\section{Wall temperature near the start of a heated channel}

Liquid enters the heated part of a channel at a uniform temperature $T_0$. Heat from the wall first warms a thin layer of slow-moving liquid. The wall temperature follows from a balance between conduction across this layer and transport along it.

\subsection{Premises and conventions}

Let $x$ be the distance downstream from the start of heating and $y$ the distance from the heated wall into the liquid. The rise above the entry temperature is $\theta(x,y)=T(x,y)-T_0$. The premises are:

\begin{enumerate}
\item The flow is steady, laminar and fully developed before it reaches $x=0$. Its velocity $u(y)$ points along $x$.
\item The conductivity $k$, the density $\rho$ and the specific heat $c$ are constant, with $\alpha=k/(\rho c)$. Viscous heating is left out.
\item The heated layer is thin compared with the channel height, so that $u=Gy$ within it. Here $G=(du/dy)_{y=0}$ is the wall shear rate. The liquid is treated as extending to $y\to\infty$.
\item Conduction along $x$ is left out.
\item The wall is flat and delivers a uniform flux $q$ into the liquid for $x>0$, and none for $x<0$. Nothing varies across the width.
\end{enumerate}

The energy balance and its conditions are then
\begin{equation}
G y\,\frac{\partial\theta}{\partial x}=\alpha\,\frac{\partial^2\theta}{\partial y^2},
\label{eq:energy}
\end{equation}
\begin{equation}
-k\left.\frac{\partial\theta}{\partial y}\right|_{y=0}=q,\qquad
\theta\to0\ \text{as}\ y\to\infty,\qquad
\theta\to0\ \text{as}\ x\to0^+\ \text{for}\ y>0 .
\label{eq:conditions}
\end{equation}

\subsection{Step 1: work with the heat flux}

The wall condition fixes a flux, so take as unknown the flux in the liquid, $\varphi=-k\,\partial\theta/\partial y$. Divide \eqref{eq:energy} by $y$, differentiate with respect to $y$, and multiply by $-k$:
\begin{equation}
G\,\frac{\partial\varphi}{\partial x}
=\alpha\,\frac{\partial}{\partial y}\left(\frac{1}{y}\frac{\partial\varphi}{\partial y}\right).
\label{eq:flux}
\end{equation}
The conditions become $\varphi=q$ at $y=0$, and $\varphi\to0$ both far from the wall and at the start of heating.

\subsection{Step 2: reduce to one variable}

Equation \eqref{eq:flux} and its conditions keep their form when $y$ is multiplied by a number $\lambda$ and $x$ by $\lambda^3$. This suggests a solution that depends on $y/x^{1/3}$. Define
\begin{equation}
\delta(x)=\left(\frac{9\alpha x}{G}\right)^{1/3},\qquad
\eta=\frac{y}{\delta(x)},\qquad
\varphi=q\,f(\eta).
\label{eq:similarity}
\end{equation}
Since $\delta$ grows as $x^{1/3}$, $\partial\eta/\partial x=-\eta/(3x)$. The two sides of \eqref{eq:flux} become
\begin{equation}
-\frac{Gq}{3x}\,\eta f'
=\frac{\alpha q}{\delta^3}\left(\frac{f'}{\eta}\right)'
=\frac{Gq}{9x}\left(\frac{f'}{\eta}\right)' .
\end{equation}
The distance $x$ cancels, which leaves
\begin{equation}
\left(\frac{f'}{\eta}\right)'=-3\eta f'=-3\eta^2\left(\frac{f'}{\eta}\right).
\label{eq:ode}
\end{equation}
This is a first-order equation for $f'/\eta$. Its solution is $f'/\eta=-Ce^{-\eta^3}$ with a constant $C$. Integration inward from infinity, where $f=0$, gives
\begin{equation}
f(\eta)=C\int_\eta^\infty s\,e^{-s^3}\,ds .
\end{equation}

The wall condition $f(0)=1$ sets $C$. With $t=s^3$,
\begin{equation}
\int_0^\infty s\,e^{-s^3}ds=\frac13\int_0^\infty t^{-1/3}e^{-t}dt
=\frac{\Gamma(2/3)}{3},
\qquad C=\frac{3}{\Gamma(2/3)} .
\label{eq:constant}
\end{equation}

\subsection{Step 3: recover the temperature}

Because $\theta$ vanishes far from the wall,
\begin{equation}
\theta(x,y)=\frac1k\int_y^\infty\varphi\,dy'
=\frac{q\delta}{k}\,\Phi(\eta),\qquad
\Phi(\eta)=\int_\eta^\infty f(s)\,ds .
\label{eq:temperature}
\end{equation}
Integration by parts, with $f'=-C s e^{-s^3}$, gives
\begin{equation}
\Phi(\eta)=-\eta f(\eta)+C\int_\eta^\infty s^2e^{-s^3}ds
=\frac{e^{-\eta^3}}{\Gamma(2/3)}-\eta f(\eta).
\label{eq:profile}
\end{equation}

Step 1 differentiated the energy equation, so the original equation must be checked. Integrate \eqref{eq:flux} from $y$ to infinity, where the flux and its derivative vanish. The left side becomes $Gk\,\partial\theta/\partial x$. The right side becomes $-(\alpha/y)\,\partial\varphi/\partial y=(\alpha k/y)\,\partial^2\theta/\partial y^2$. Multiplication by $y/k$ returns \eqref{eq:energy}.

The solution is also unique among fields that decay fast enough for the following integrals to exist and for which the weighted integral below starts from zero. Let $w$ be the difference between two solutions. It has zero wall flux. Multiply its energy equation by $w$ and integrate over $y$:
\begin{equation}
\frac{G}{2}\frac{d}{dx}\int_0^\infty y\,w^2\,dy
=-\alpha\int_0^\infty\left(\frac{\partial w}{\partial y}\right)^2dy\le0 .
\end{equation}
The integral on the left starts from zero at $x=0$, cannot be negative and cannot grow. Hence $w=0$.

\subsection{Step 4: the wall temperature and the heat transfer coefficient}

At the wall $\eta=0$, and \eqref{eq:profile} gives $\Phi(0)=1/\Gamma(2/3)$. Therefore
\begin{equation}
\boxed{\,T_w(x)-T_0=\frac{q}{k}\,\frac{1}{\Gamma(2/3)}
\left(\frac{9\alpha x}{G}\right)^{1/3}}
\label{eq:wall}
\end{equation}
Define the local heat transfer coefficient with the entry temperature as reference, $h=q/(T_w-T_0)$. Then
\begin{equation}
h(x)=\Gamma(2/3)\,k\left(\frac{G}{9\alpha x}\right)^{1/3}\propto x^{-1/3}.
\label{eq:h}
\end{equation}
Eight times the distance halves $h$. At a fixed position, doubling $h$ takes eight times the wall shear rate.

\subsection{Step 5: a heat balance and two measures of the premises}

Integrals of the temperature profile follow from two integrations by parts:
\begin{equation}
M_n=\int_0^\infty\eta^n\Phi\,d\eta
=\frac{C}{(n+1)(n+2)}\int_0^\infty\eta^{n+3}e^{-\eta^3}d\eta
=\frac{\Gamma\!\left(\frac{n+4}{3}\right)}{(n+1)(n+2)\,\Gamma(2/3)} .
\label{eq:moments}
\end{equation}
For $n=1$, $\Gamma(5/3)=\tfrac23\Gamma(2/3)$ gives $M_1=1/9$. The heat carried past position $x$, per unit width, is
\begin{equation}
\rho c\int_0^\infty Gy\,\theta\,dy
=\rho c\,G\,\frac{q\delta^3}{k}\,M_1
=\frac{Gq\delta^3}{9\alpha}=qx .
\end{equation}
It equals the heat supplied by the wall between $0$ and $x$.

The same integrals measure two terms that the premises left out. For flow between parallel plates a distance $H$ apart with mean speed $U$, the developed profile is
\begin{equation}
u=6U\,\frac{y}{H}\left(1-\frac{y}{H}\right)=Gy\left(1-\frac{y}{H}\right),
\qquad G=\frac{6U}{H}.
\label{eq:plates}
\end{equation}
The linear profile drops the term $-Gy^2/H$. Evaluated with the derived temperature field, the magnitude of its contribution, as a fraction of the carried heat $qx$, is
\begin{equation}
\epsilon_u=\frac{\delta}{H}\,\frac{M_2}{M_1}
=\frac{3}{4\,\Gamma(2/3)}\,\frac{\delta}{H}.
\label{eq:curvature}
\end{equation}
Conduction along the channel would carry $-k\,(d/dx)\int_0^\infty\theta\,dy$ per unit width. The integral is $(q\delta^2/k)M_0$, and $d\delta^2/dx=2\delta^2/(3x)$. The magnitude of this heat flow, as a fraction of $qx$, is
\begin{equation}
\epsilon_x=\frac{2M_0}{3}\left(\frac{\delta}{x}\right)^2
=\frac{\Gamma(4/3)}{3\,\Gamma(2/3)}\left(\frac{\delta}{x}\right)^2 .
\label{eq:axial}
\end{equation}
These fractions compare heat flows; they are not errors in the wall temperature.

\subsection{Numerical illustration: a microchannel in silicon}

Consider a wide channel in silicon with height $H=$ 100~$\mu$m, modelled as two parallel plates. One wall is heated with $q=$ 100~W/cm$^2$, counted per area of wetted wall. A model liquid takes the place of water, with assumed conductivity $k=$ 0.6~W/(m\,K) and assumed diffusivity $\alpha=$ 0.15~mm$^2$/s. Its mean speed is $U=$ 2~m/s. The wall temperature is wanted at $x=$ 0.2~mm. The flux into the liquid is prescribed, so the conductivity of silicon does not enter.

Equation \eqref{eq:plates} gives $G=$ 120000~s$^{-1}$. The layer scale from \eqref{eq:similarity} is $\delta=$ 13.1~$\mu$m. Equations \eqref{eq:wall} and \eqref{eq:h} then give
\begin{equation}
T_w-T_0=\text{16.1~K},\qquad
h=\text{6.20~W/(cm$^2$\,K)} .
\end{equation}
The two measures are $\epsilon_u=$ 7.3\,\% and $\epsilon_x=$ 0.094\,\%. For this model channel, the wall at the chosen position is therefore 16.1~K warmer than the entering liquid.

The temperature rise $\theta$ is plotted against the distance $y$ from the heated wall at three positions $x$ along this channel, with $q=$ 100~W/cm$^2$, $U=$ 2~m/s, $H=$ 100~$\mu$m and the same liquid properties. All three profiles leave the wall with the same slope, set by the uniform flux, while the heated layer thickens downstream. From $x=$ 0.025~mm to $x=$ 0.2~mm, an eightfold distance, the rise at the wall doubles.

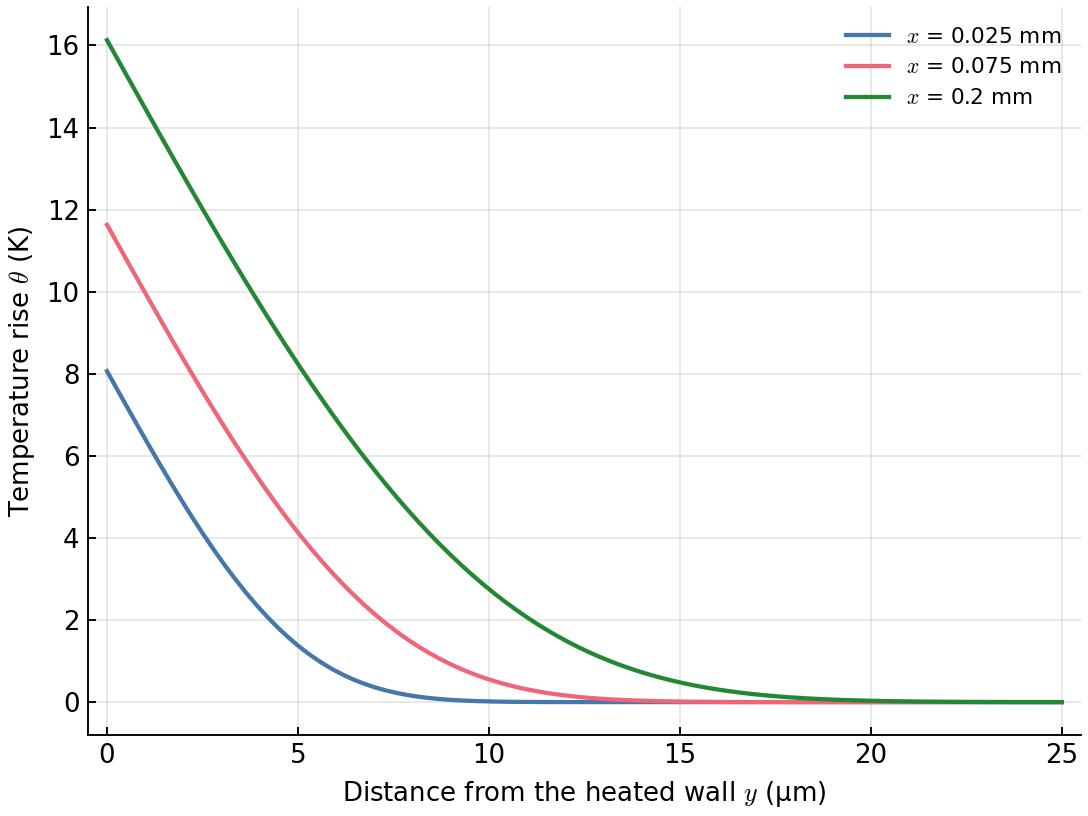

